# Exponential screening of stress beside a row of vias

**Claim.** Take an infinite row of parallel cylindrical vias of radius $a$, with axes along $z$ and centres at $x=np$, $y=0$ for every integer $n$. In the silicon, under the premises below,

$$\sigma_{xx}=-\sigma_{yy}=-S a^2\left(\frac{\pi}{p}\right)^2\mathrm{Re}\,\frac{1}{\sin^2[\pi(x+iy)/p]},\qquad S=\frac{E e}{2(1-\nu)} .$$

Away from the row the stress amplitude falls as $e^{-2\pi|y|/p}$, whereas one via alone gives a field that falls as $1/r^2$.

## Premises and signs

1. Vias and silicon are linear elastic and isotropic, with the same Young's modulus $E>0$ and Poisson ratio $\nu$, where $-1<\nu<1/2$.
2. The vias are perfectly bonded to the silicon and do not overlap, so $2a<p$.
3. I work deep below the surfaces: the vias are infinitely long and the silicon fills the rest of space. There is no applied load.
4. I measure displacement from the freely expanded silicon. Relative to it, an unconstrained via would take up the uniform strain $e$ in all three directions. Thus $e>0$ means a via that wants to expand, and $e<0$ one that wants to shrink.
5. The deformation is plane strain: $u_z=0$, and nothing depends on $z$.

Tensile stress is positive. The Lamé constants are

$$\mu=\frac{E}{2(1+\nu)},\qquad \lambda=\frac{E\nu}{(1+\nu)(1-2\nu)} .$$

## Step 1: one via

Let $\chi=1$ inside the via and $\chi=0$ outside. The stress comes from the total strain less the misfit strain:

$$\sigma_{ij}=\lambda\,\delta_{ij}(\varepsilon_{kk}-3e\chi)+2\mu(\varepsilon_{ij}-e\chi\,\delta_{ij}).$$

I try an in-plane displacement $\mathbf u=\nabla\phi$. Then $\varepsilon_{ij}=\partial_i\partial_j\phi$ and $\varepsilon_{kk}=\nabla^2\phi$, so equilibrium $\partial_j\sigma_{ij}=0$ becomes

$$\partial_i\left[(\lambda+2\mu)\nabla^2\phi-(3\lambda+2\mu)e\chi\right]=0 .$$

It suffices to make the bracket vanish. Inserting the Lamé constants gives

$$\nabla^2\phi=\kappa e\chi,\qquad \kappa=\frac{3\lambda+2\mu}{\lambda+2\mu}=\frac{1+\nu}{1-\nu}.$$

For a via centred at the origin, $\phi$ depends on $r$ alone. I integrate the equation over a disc of radius $r$. The divergence theorem gives $2\pi r\,\phi'(r)=\kappa e$ times the via area inside the disc, hence

$$u_r=\phi'(r)=\begin{cases}\kappa e\,r/2, & r<a,\\[2pt] \kappa e\,a^2/(2r), & r>a.\end{cases}$$

The displacement is continuous at $r=a$. Outside, $\nabla^2\phi=0$, so the $\lambda$ term drops out and

$$\sigma_{rr}=2\mu\,\phi''=-\mu\kappa e\,\frac{a^2}{r^2},\qquad \sigma_{\theta\theta}=2\mu\,\frac{\phi'}{r}=+\mu\kappa e\,\frac{a^2}{r^2}.$$

The prefactor is

$$\mu\kappa e=\frac{E}{2(1+\nu)}\,\frac{1+\nu}{1-\nu}\,e=\frac{Ee}{2(1-\nu)}=S .$$

I still have to check the traction at the interface. Inside, the vanishing bracket lets me write

$$\sigma_{rr}=2\mu(\phi''-\nabla^2\phi)=-2\mu\,\frac{\phi'}{r}=-\mu\kappa e=-S,$$

which equals the outside value at $r=a$. The shear traction $\sigma_{r\theta}$ is zero on both sides. All bonding conditions therefore hold.

This is also the one solution with displacement of order $1/r$ and stress of order $1/r^2$ at large $r$. The difference of two such solutions has no misfit source. Its elastic energy equals half the boundary work on a large circle, which scales as $r\cdot r^{-1}\cdot r^{-2}$ and tends to zero. The energy density is positive definite for the stated $E$ and $\nu$, so the difference has no strain. What remains is a rigid motion, which the decay at infinity excludes.

## Step 2: Cartesian components in complex form

Outside the via, up to a constant,

$$\phi=\frac{\kappa e a^2}{2}\ln r=\frac{\kappa e a^2}{2}\,\mathrm{Re}\ln z,\qquad z=x+iy .$$

From here on $z$ denotes this complex position in the plane. Differentiating with $\partial_x z=1$ and $\partial_y z=i$,

$$\partial_x^2\,\mathrm{Re}\ln z=-\mathrm{Re}\frac1{z^2},\qquad \partial_x\partial_y\,\mathrm{Re}\ln z=\mathrm{Re}\frac{-i}{z^2}=\mathrm{Im}\frac1{z^2}.$$

Since $\sigma_{ij}=2\mu\,\partial_i\partial_j\phi$ in the silicon and $2\mu\cdot\kappa e a^2/2=Sa^2$, I get

$$\sigma_{xx}=-Sa^2\,\mathrm{Re}\frac1{z^2},\qquad \sigma_{xy}=Sa^2\,\mathrm{Im}\frac1{z^2}.$$

The two combine into one analytic function:

$$\sigma_{xx}-i\sigma_{xy}=-\frac{Sa^2}{z^2}.$$

Because $\nabla^2\phi=0$ in the silicon, $\sigma_{yy}=-\sigma_{xx}$. The axial stress $\sigma_{zz}=\lambda\nabla^2\phi$ vanishes there too.

## Step 3: superposing the row

The elastic constants are the same everywhere, so adding a via changes the source $e\chi$ and leaves the operator in the equilibrium equations unchanged. The fields of separate vias therefore add. I define the infinite row as the limit of rows with $n=-N,\dots,N$ as $N\to\infty$:

$$\sigma_{xx}-i\sigma_{xy}=-Sa^2\sum_{n=-\infty}^{\infty}\frac1{(z-np)^2}.$$

The terms fall as $1/n^2$, so the sum converges absolutely. With $w=\pi z/p$ it becomes $(\pi/p)^2 F(w)$, where

$$F(w)=\sum_{n=-\infty}^{\infty}\frac1{(w-n\pi)^2}.$$

I now show that $F(w)=1/\sin^2 w$. Let $D(w)=F(w)-1/\sin^2w$.

- **$D$ has no poles.** Near $w=0$, $\sin^2w=w^2(1-w^2/3+\dots)$, so $1/\sin^2w=1/w^2+1/3+\dots$. The singular part is $1/w^2$, the same as in $F$. Both functions have period $\pi$, so the singular parts cancel at every $n\pi$.
- **$D$ tends to zero for large $|\mathrm{Im}\,w|$.** Write $w=X+iY$. By periodicity I may take $|X|\le\pi/2$, and then $|X-n\pi|\ge|n|\pi/2$ for $n\neq0$. Hence
$$|F|\le\frac1{Y^2}+\sum_{n\ne0}\frac1{n^2\pi^2/4+Y^2}.$$
Each term tends to zero as $|Y|\to\infty$, and the terms with $n\neq0$ are bounded by the summable $4/(\pi^2n^2)$, so the whole bound tends to zero. For the other part I use
$$|\sin w|^2=\sin^2X+\sinh^2Y,$$
which gives $|1/\sin^2w|\le1/\sinh^2Y\to0$.

So $D$ is analytic in the whole plane and bounded. By Liouville's theorem it is constant, and its limit fixes the constant at zero. The row field is

$$\boxed{\;\sigma_{xx}-i\sigma_{xy}=-Sa^2\left(\frac{\pi}{p}\right)^2\frac1{\sin^2(\pi z/p)}\;}$$

Its real part is the claimed formula. It holds in the silicon, where $|z-np|>a$ for every $n$. With $X=\pi x/p$ and $Y=\pi y/p$, the real form is

$$\sigma_{xx}=-2Sa^2\left(\frac{\pi}{p}\right)^2\frac{1-\cos2X\,\cosh2Y}{(\cosh2Y-\cos2X)^2}.$$

## Step 4: the exponential decay

For $y>0$ I set $q=e^{2iw}$, so $|q|=e^{-2\pi y/p}<1$. From $\sin w=(e^{iw}-e^{-iw})/(2i)$,

$$\sin^2w=-\frac{(1-q)^2}{4q},\qquad \frac1{\sin^2w}=-\frac{4q}{(1-q)^2}=-4\sum_{m=1}^{\infty}m\,q^m .$$

Reflection in the row leaves $\sigma_{xx}$ unchanged, so for either sign of $y$

$$\sigma_{xx}=4Sa^2\left(\frac{\pi}{p}\right)^2\sum_{m=1}^{\infty}m\,e^{-2\pi m|y|/p}\cos\frac{2\pi mx}{p}.$$

The sum starts at $m=1$: no part of the stress is uniform along $x$. I can trace this to the single via. The average of the row field over one period is $1/p$ times the integral of one via's field over the entire line, and

$$\int_{-\infty}^{\infty}\frac{dx}{(x+iy)^2}=\left[-\frac1{x+iy}\right]_{-\infty}^{\infty}=0\qquad(y\neq0).$$

Positive and negative lobes of the inverse-square fields cancel in the average. What survives is the ripple at the pitch and its harmonics, and the slowest of these decays with length $p/(2\pi)$.

At $x=p/4$ the $m=1$ term of $\sigma_{xx}$ is zero, so I prefer a measure that does not depend on the axes. The in-plane principal stresses are $\pm\tau$, with

$$\tau=\sqrt{\sigma_{xx}^2+\sigma_{xy}^2}=\frac{|S|a^2(\pi/p)^2}{\sin^2(\pi x/p)+\sinh^2(\pi y/p)} .$$

At fixed $y$ the denominator lies between $\sinh^2(\pi y/p)$ and $\cosh^2(\pi y/p)$. Both approach $e^{2\pi|y|/p}/4$, so at every $x$

$$\tau\to4|S|a^2\left(\frac{\pi}{p}\right)^2e^{-2\pi|y|/p}\qquad(|y|\gg p).$$

The largest $\tau$ at a given $y$ is found opposite a via, at $x=np$. On the line $x=0$ one via alone gives $\tau_1=|S|a^2/y^2$, hence

$$\frac{\tau}{\tau_1}=\left[\frac{\pi y/p}{\sinh(\pi y/p)}\right]^2<1\qquad(y\ne0),$$

because $\sinh t>t$ for $t>0$. Opposite a via, its neighbours reduce the stress at every distance.

## Step 5: how long the row must be

The cancellation needs the distant vias. For a row with $n=-N,\dots,N$, the missing terms on $x=0$ satisfy

$$\left|\sum_{|n|>N}\frac1{(iy-np)^2}\right|\le\frac2{p^2}\sum_{n>N}\frac1{n^2}<\frac2{Np^2}.$$

To keep the error below a fraction $f$ of the infinite-row stress, it is sufficient that

$$N\ge\frac{2\sinh^2(\pi y/p)}{\pi^2f}.$$

This sufficient length grows exponentially with the distance at which I want to use the formula.

## Numerical illustration: a row of power vias

I read the via size of 200 nm as a diameter, so $a=$ 100 nm, and take the pitch $p=$ 1000 nm. For the model I assume $E=$ 150 GPa, $\nu=$ 0.25 and a misfit strain $e=$ −0.003, the same constants applying to via and silicon. The numbers below belong to this model.

The stress scale is $S=$ −300 MPa. It is negative because the vias want to shrink, which puts the silicon around a single via in radial tension. The row prefactor $Sa^2(\pi/p)^2$ is −29.6 MPa, and the decay length $p/(2\pi)$ is 159 nm.

Opposite a via, at $x=0$, $\sin^2(i\pi y/p)=-\sinh^2(\pi y/p)$, so the row gives $\sigma_{xx}=Sa^2(\pi/p)^2/\sinh^2(\pi y/p)$ and one via gives $\sigma_{xx}=Sa^2/y^2$:

| $y$ (nm) | row $\sigma_{xx}$ (MPa) | one via $\sigma_{xx}$ (MPa) | ratio |
|---|---|---|---|
| 250 | −39.2 | −48 | 0.817 |
| 500 | −5.59 | −12 | 0.466 |
| 1000 | −0.222 | −3 | 0.0740 |
| 2000 | −4.13 × 10⁻⁴ | −0.750 | 5.51 × 10⁻⁴ |

The companion stress $\sigma_{yy}=-\sigma_{xx}$ is tensile at these points.

For a spacing rule I require $\tau\le\tau_0$ with $\tau_0=$ 1 MPa at every $x$. Solving the worst case, $x=np$, gives

$$y_{\rm row}=\frac p\pi\,\mathrm{arsinh}\left(\frac{\pi a}{p}\sqrt{\frac{|S|}{\tau_0}}\right),\qquad y_{\rm one}=a\sqrt{\frac{|S|}{\tau_0}} .$$

The row needs 763 nm from its centre line, and a single via needs 1730 nm. For the row stress at $x=0$, $y=$ 1000 nm to be within a fraction 0.01 of the infinite-row value, the bound of Step 5 is met with $N=$ 2703 vias on each side of the central one.

Distance $y$ from the centre line is varied in the plot of $\tau$, with $a=$ 100 nm, $p=$ 1000 nm and $S=$ −300 MPa held fixed. On the logarithmic stress scale the infinite-row curves opposite a via ($x=0$) and midway between vias ($x=p/2$) merge into one straight line, the exponential decay. The curve for one via flattens instead and meets the limit $\tau_0$ much farther out.

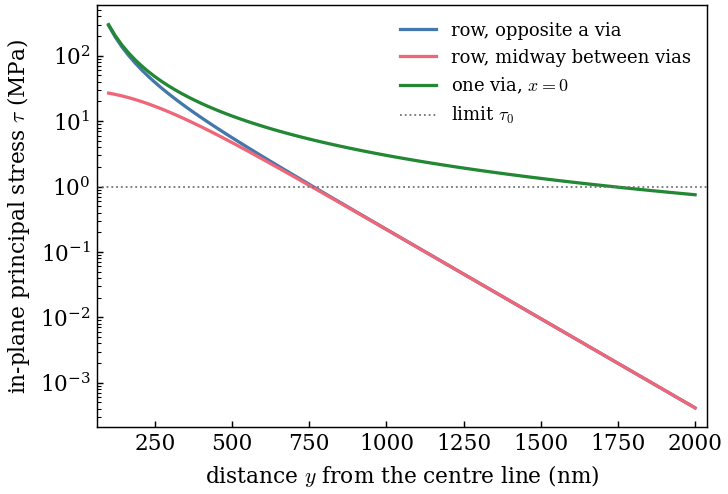

